Renner–Teller levels of a singlet Π state

Conventions. A linear triatomic molecule bends with polar coordinates (r, φ) about its axis and reduced mass μ. Its two electronic states |+⟩ and |−⟩ have axial angular momentum Λ = +1 and Λ = −1 (in units of ħ). They do not depend on r or φ, so the kinetic energy of bending is diagonal in them. Other electronic states, other vibrations, anharmonicity and rotation of the whole molecule are left out. Energies are counted from the common minimum of the potentials at r = 0.

The bending potentials are V₊ = ½μω₊²r² and V₋ = ½μω₋²r², with ω₊ > ω₋ > 0. Define

ω² = (ω₊² + ω₋²)/2
ε = (ω₊² − ω₋²)/(ω₊² + ω₋²)

so that 0 < ε < 1 and ω±² = ω²(1 ± ε). With the dimensionless radius q = r√(μω/ħ), the potentials become V± = ½ħω(1 ± ε)q².

PROBLEM 1. Find the operator that couples Λ = +1 to Λ = −1.

The potential matrix is quadratic in x = q cos φ and y = q sin φ, and its eigenvalues are V±. Find its elements in the basis |+⟩, |−⟩.

Solution

Predict first: which power of e^{iφ} can stand in the element that takes |−⟩ to |+⟩?

That step raises Λ by 2. Total angular momentum about the axis is conserved, so the bend must lose 2. The element therefore has the form c q² e^{−2iφ}.

By the same argument the diagonal elements cannot depend on φ. Reflection in a plane through the axis exchanges |+⟩ and |−⟩, which makes the diagonal elements equal. Each is half the trace, (V₊ + V₋)/2 = ½ħωq².

The eigenvalues are then ½ħωq² ± |c|q². Comparison with V± gives |c| = εħω/2, and the phase of |−⟩ is chosen to make c positive. The Hamiltonian is H = H₀ + W, with

H₀ = ½ħω(−∂²/∂x² − ∂²/∂y² + x² + y²)
W = ½εħω [ (x − iy)² |+⟩⟨−| + (x + iy)² |−⟩⟨+| ]

PROBLEM 2. Sort the levels before coupling them.

H₀ has energies ħω(v + 1). Its vibrational angular momentum is l = −v, −v + 2, …, v. Let K = Λ + l. Which states share the same v and K?

Solution

W changes Λ and l by opposite amounts, so it conserves K. Reflection turns K into −K at the same energy. It is enough to treat K ≥ 0, and each level with K > 0 occurs twice.

For given v and K there are two candidates:

A: Λ = +1, l = K − 1
B: Λ = −1, l = K + 1

Pause here: what happens at the largest K?

The largest K is v + 1, where A has l = v. State B would need l = v + 2, which is not available. This level has no partner at the same v and is called unique. For K = v − 1, v − 3, … ≥ 0 both states exist, and they form a degenerate pair of H₀.

PROBLEM 3. Solve K = 0 without expanding in ε.

Solution

For K = 0 the state has l = −1 with |+⟩ and l = +1 with |−⟩:

ψ = f(q)e^{−iφ}|+⟩ + g(q)e^{iφ}|−⟩

Both parts have |l| = 1 and meet the same radial operator

h = ½ħω[−d²/dq² − (1/q)d/dq + 1/q² + q²]

The phases in W cancel those in ψ, leaving

hf + ½εħωq²g = Ef
hg + ½εħωq²f = Eg

Predict the combination that separates these equations.

Adding and subtracting them gives, for u = f ± g,

(h ± ½εħωq²)u = Eu

The coupling has become a change of force constant from 1 to 1 ± ε. Substituting q = ρ/(1 ± ε)^{1/4} turns the left-hand operator into √(1 ± ε) times h, written in ρ. The eigenvalues of h are ħω(v + 1) with v = 1, 3, 5, …, since |l| = 1 requires odd v. Hence

E = ħω√(1 ± ε)(v + 1),  K = 0

Because ω√(1 ± ε) = ω±, each K = 0 series has the frequency of one of the two potentials.

PROBLEM 4. Find the first-order splitting of the pairs with K > 0.

Solution

Use circular quanta. Let aₓ and a_y be the lowering operators of the x and y oscillators, with x = (aₓ + aₓ†)/√2 and likewise for y. Define

a₊ = (aₓ − i a_y)/√2
a₋ = (aₓ + i a_y)/√2

With n₊ and n₋ quanta of the two kinds, v = n₊ + n₋ and l = n₊ − n₋. The coordinates become

x + iy = a₊† + a₋
x − iy = a₊ + a₋†

Which part of (x − iy)² keeps v unchanged?

It is 2a₊a₋†, which removes one quantum and creates another. State B has n₊ = (v + K + 1)/2 and n₋ = (v − K − 1)/2, so

⟨A|W|B⟩ = ½εħω · 2√[n₊(n₋ + 1)] = ½εħω√[(v + 1)² − K²]

The diagonal elements of W vanish because W changes Λ. To first order the pair lies at

E = ħω(v + 1) ± ½εħω√[(v + 1)² − K²]

At K = v + 1 the root is zero, in line with the missing partner: the unique level has no first-order shift.

PROBLEM 5. Add the second order.

Solution

The remaining terms of W connect v to v + 2 and v − 2. Start with state A, where n₊ = (v + K − 1)/2 and n₋ = (v − K + 1)/2. The operator (x + iy)² acts on it:

(a₊†)² leads to v + 2, with squared element (n₊ + 1)(n₊ + 2) and energy denominator −2ħω.
a₋² leads to v − 2, with squared element n₋(n₋ − 1) and energy denominator +2ħω.

Including the factor (½εħω)², the shift of A is

ΔA = (ε²ħω/8)[n₋(n₋ − 1) − (n₊ + 1)(n₊ + 2)]
ΔA = −(ε²ħω/8)(v + 1)(K + 1)

For B, (x − iy)² exchanges the roles of the two kinds of quanta. With the occupation numbers of B from Problem 4,

ΔB = (ε²ħω/8)[n₊(n₊ − 1) − (n₋ + 1)(n₋ + 2)]
ΔB = (ε²ħω/8)(v + 1)(K − 1)

Now predict: does second order also add an element between A and B?

No. Two actions of W restore Λ, whereas A and B differ in Λ.

The unique level consists of A alone in zeroth order. Setting v + 1 = K in ΔA gives

E = ħω(v + 1) − ε²ħωK(K + 1)/8,  K = v + 1

For a pair, the mean of ΔA and ΔB is −(ε²ħω/8)(v + 1). Half their difference has magnitude d = ε²ħωK(v + 1)/8. With the first-order element s = ½εħω√[(v + 1)² − K²], the 2 × 2 matrix has eigenvalues

ħω(1 − ε²/8)(v + 1) ± √(s² + d²)

Does d survive at order ε²?

Since s is of order ε and d of order ε², √(s² + d²) differs from s by a term of order ε³. Through second order,

E = ħω(1 − ε²/8)(v + 1) ± ½εħω√[(v + 1)² − K²],  0 < K < v + 1

At K = 0 this expression becomes ħω(v + 1)(1 ± ε/2 − ε²/8), which is the expansion of the result of Problem 3 through ε².

PROBLEM 6. Apply the levels to a model of bending in the CaOH A state.

Represent the state by the Π-state Hamiltonian above, with spin–orbit coupling set to zero. Spin then does not appear in H, so the spatial levels are those of a singlet. Assume potential wavenumbers of 370 cm⁻¹ for ω₊/(2πc) and 330 cm⁻¹ for ω₋/(2πc). Find the term values T = E/(hc) for v = 0, 1 and 2.

Solution

The definitions of ω and ε give

ω/(2πc) = 350.6 cm⁻¹
ε = 0.114

Before calculating, list the levels that v = 0, 1 and 2 allow.

The rule K = v + 1, v − 1, … gives K = 1 for v = 0, K = 2 and 0 for v = 1, and K = 3 and 1 for v = 2. The K = 0 levels follow from Problem 3 and the others from Problem 5:

v = 0, K = 1, unique: 349.4 cm⁻¹
v = 1, K = 0, lower: 660.0 cm⁻¹
v = 1, K = 2, unique: 697.7 cm⁻¹
v = 1, K = 0, upper: 740.0 cm⁻¹
v = 2, K = 1, lower: 993.5 cm⁻¹
v = 2, K = 3, unique: 1044.9 cm⁻¹
v = 2, K = 1, upper: 1106.5 cm⁻¹

To test the second-order values, diagonalise H₀ + W separately for each K > 0, using the 12 lowest oscillator states for each Λ. This gives

v = 0, K = 1: 349.4 cm⁻¹
v = 1, K = 2: 697.7 cm⁻¹
v = 2, K = 1: 993.4 and 1106.5 cm⁻¹
v = 2, K = 3: 1044.9 cm⁻¹

Each second-order term value agrees with its diagonalised counterpart within a relative difference of 2 × 10⁻⁴.

One last prediction: does the unique level of v = 1 lie midway between the two K = 0 levels?

Through second order the midpoint is 2ħω(1 − ε²/8), while the unique level is at 2ħω − 6ε²ħω/8. The unique level is therefore lower by ½ε²ħω. In the model, the listed term values put it 2.3 cm⁻¹ below the midpoint.

How do the levels of v = 1 and v = 2 move apart as ε grows? The plot shows their energies in units of ħω, from the closed formula for K = 0 and through ε² for K > 0, with a vertical line at the model's ε = 0.114. Each pair opens almost linearly, more widely for v = 2 than for v = 1, while the unique level between its branches starts flat and then bends downward.

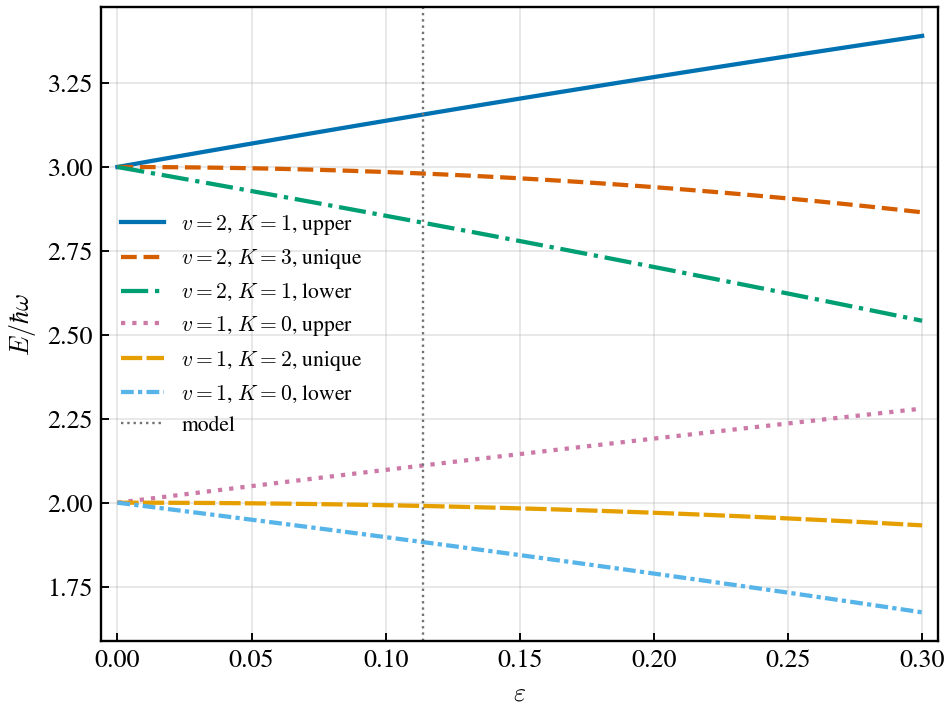

The complete result, under the stated premises, is:

K = 0, v odd: E = ħω√(1 ± ε)(v + 1)
K = v + 1, through ε²: E = ħω(v + 1) − ε²ħωK(K + 1)/8
0 < K < v + 1, through ε²: E = ħω(1 − ε²/8)(v + 1) ± ½εħω√[(v + 1)² − K²]